**How pump-down responds to changes at an ammonia-covered oxide liner**

Dear colleague,

Suppose your oxide liner has been equilibrated with ammonia at pressure $p_0$, and at $t=0$ you open the pump. You note two times: $t_1$, when the pressure passes an early mark $p_1$, and $t_2$, when it passes a much lower mark $p_2$. Now one condition is changed and the run is repeated. **Which way does each time move, and by how much, if you (a) double the pumping speed, (b) fill at ten times the pressure, (c) double the binding constant of the liner, or (d) warm the liner and its gas?**

**The model**

All adsorption sites are alike, each holds at most one molecule, adsorbed molecules do not interact, and the wall stays in equilibrium with the gas at one temperature $T$. The coverage is then Langmuir's,
$$\theta=\frac{x}{1+x},\qquad x=bp .$$
The wall has area $A$ and $N_m$ sites per area. The pump removes $Sp/(kT)$ molecules per time, with constant volume speed $S$, and there is no other source or sink. If the gas content of the chamber is left out of the balance,
$$A N_m\frac{d\theta}{dt}=-\frac{Sp}{kT}.$$
Since $d\theta/dx=1/(1+x)^2$, separation of variables gives
$$t=\tau\int_{x}^{x_0}\frac{ds}{s(1+s)^2}=\tau\,[F(x_0)-F(x)],$$
$$\tau=\frac{A N_m b\,kT}{S},\qquad F(x)=\ln\frac{x}{1+x}+\frac{1}{1+x},$$
where $x_0=bp_0$. Differentiating $F$ returns the integrand.

Two limits help the reasoning. For $x\gg1$, $F\simeq-1/(2x^2)$, so that
$$x\simeq\left(\frac{1}{x_0^2}+\frac{2t}{\tau}\right)^{-1/2}.$$
From a highly filled wall the pressure therefore falls as $t^{-1/2}$ while $1/x_0^2\ll 2t/\tau\ll1$. For $x\ll1$, $F\simeq\ln x+1$, and the pressure falls as $e^{-t/\tau}$.

**The reference run**

All parameters here are assumed values of a model liner:

- $A=$ 1 m², $N_m=$ 5 × 10¹⁸ m⁻², $b=$ 10⁵ Pa⁻¹
- $S=$ 0.1 m³/s, $T=$ 300 K
- $p_0=$ 10⁻⁴ Pa, $p_1=$ 2 × 10⁻⁵ Pa, $p_2=$ 10⁻⁷ Pa

Thus $x_0=$ 10, $x_1=bp_1=$ 2 and $x_2=bp_2=$ 0.0100. The early mark lies on the highly filled side, the late one at low coverage. The time scale is $\tau=$ 2.07 × 10⁴ s.

Keeping the gas content $Vp/(kT)$ in the balance would add $(V/S)\ln(p_0/p)$ to the time. For an assumed volume of 0.05 m³ this is 0.805 s at $p_1$ and 3.45 s at $p_2$, less than a thousandth of the respective reference time.

**Prediction by reasoning**

*(a) Pumping speed doubled.* The speed enters through $\tau\propto1/S$ alone. Both times halve.

*(b) Filling pressure ten times higher.* The new run first has to come down to the old $p_0$; from there it repeats the old run. Both times grow by the same amount. Because $s(1+s)^2>s^3$, this amount is less than
$$\tau\int_{x_0}^{\infty}\frac{ds}{s^3}=\frac{\tau}{2x_0^2},$$
which is 104 s. The wall was already nearly full, so the tenfold pressure adds few molecules, and they leave at high pressure, where the pump removes many per second.

*(c) Binding constant doubled.* It is tempting to say that stronger binding slows everything. Look instead at the number of molecules released per pressure step. At fixed $p$, the time spent per pressure interval is proportional to
$$\frac{1}{p}\frac{d\theta}{dp}=\frac{b}{p(1+bp)^2}.$$
Replacing $b$ by $\beta b$ multiplies it by
$$R(x)=\beta\left(\frac{1+x}{1+\beta x}\right)^2,$$
where $x$ is still formed with the old $b$. This factor equals 1 at $x=\beta^{-1/2}$. For $\beta>1$ it falls with $x$; for $\beta<1$ it rises.

With $\beta=2$ the crossing lies at $x=$ 0.707, below $x_1$. On the whole way from $p_0$ to $p_1$ the stronger binding therefore *saves* time: the isotherm is flatter there, and fewer molecules come off per pressure step. The ratio of new to old $t_1$ must lie between $R(x_0)=$ 0.549 and $R(x_1)=$ 0.720.

The late mark lies far below the crossing, so the way there includes a long stretch on which stronger binding costs time. Dropping $F(x_0)$ and using $F(x_2)\simeq\ln x_2+1$ gives
$$\frac{t_2'}{t_2}\simeq\beta\left[1-\frac{\ln\beta}{\ln(1/x_2)-1}\right],$$
which is 1.62. The late time grows, by less than a factor of two.

*(d) Liner and gas warmed to 310 K.* Let the heat of adsorption be constant, with the assumed value $q=$ 0.6 eV per molecule. Then
$$\beta=\frac{b(T')}{b(T)}=\exp\left[\frac{q}{k}\left(\frac1{T'}-\frac1T\right)\right],$$
which is 0.473. The filling is done at the new temperature and the same $p_0$; $S$ and $N_m$ are held fixed. Every time also carries the factor $T'/T$ from $\tau$.

This is case (c) in reverse. The crossing, at $x=$ 1.45, is again below $x_1$, so warming *lengthens* the early time, by a factor between 1.16 and 1.80. At the late mark the formula of (c), multiplied by $T'/T$, gives 0.590: warming shortens the late time.

**The calculation**

The closed solution, evaluated with the changed $\tau$, $x_0$ and $x$, gives:

| Run | $t_1$ (s) | New/old | $t_2$ (s) | New/old |
|---|---:|---:|---:|---:|
| Reference | 1400 | 1 | 7.50 × 10⁴ | 1 |
| (a) $S$ doubled | 701 | 0.500 | 3.75 × 10⁴ | 0.500 |
| (b) $p_0$ tenfold | 1490 | 1.06 | 7.51 × 10⁴ | 1.00 |
| (c) $b$ doubled | 910 | 0.649 | 1.22 × 10⁵ | 1.63 |
| (d) warmed | 1920 | 1.37 | 4.40 × 10⁴ | 0.587 |

In (b) the added time is 90.1 s at both marks, below the bound. In (c) and (d) the early ratios fall inside their brackets, and the late ratios agree with the estimates to within two percent.

The mark pressure $p$ is varied in the plot, which shows the ratio of new to old time for runs (c) and (d), with the filling pressure held at $p_0=$ 10⁻⁴ Pa and the pumping speed at $S=$ 0.1 m³/s. Each curve passes through 1 between $p_2$ and $p_1$: doubling $b$ lengthens the time to low marks and shortens it to high ones, while warming to 310 K does the reverse.

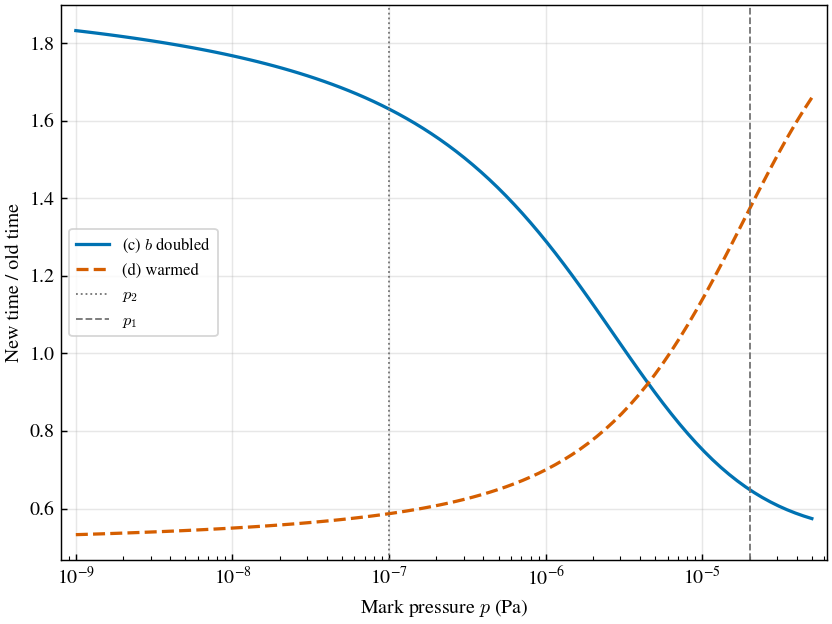

The two marks together separate the causes in this model. A change of pumping speed multiplies both times by the same factor. A higher filling pressure adds the same number of seconds to both. The changes of binding in (c) and (d) move the two times in opposite directions. Whether warming the liner to 310 K pays thus depends on the pressure you need: it costs time if you stop at $p_1$, and saves time if you go on to $p_2$.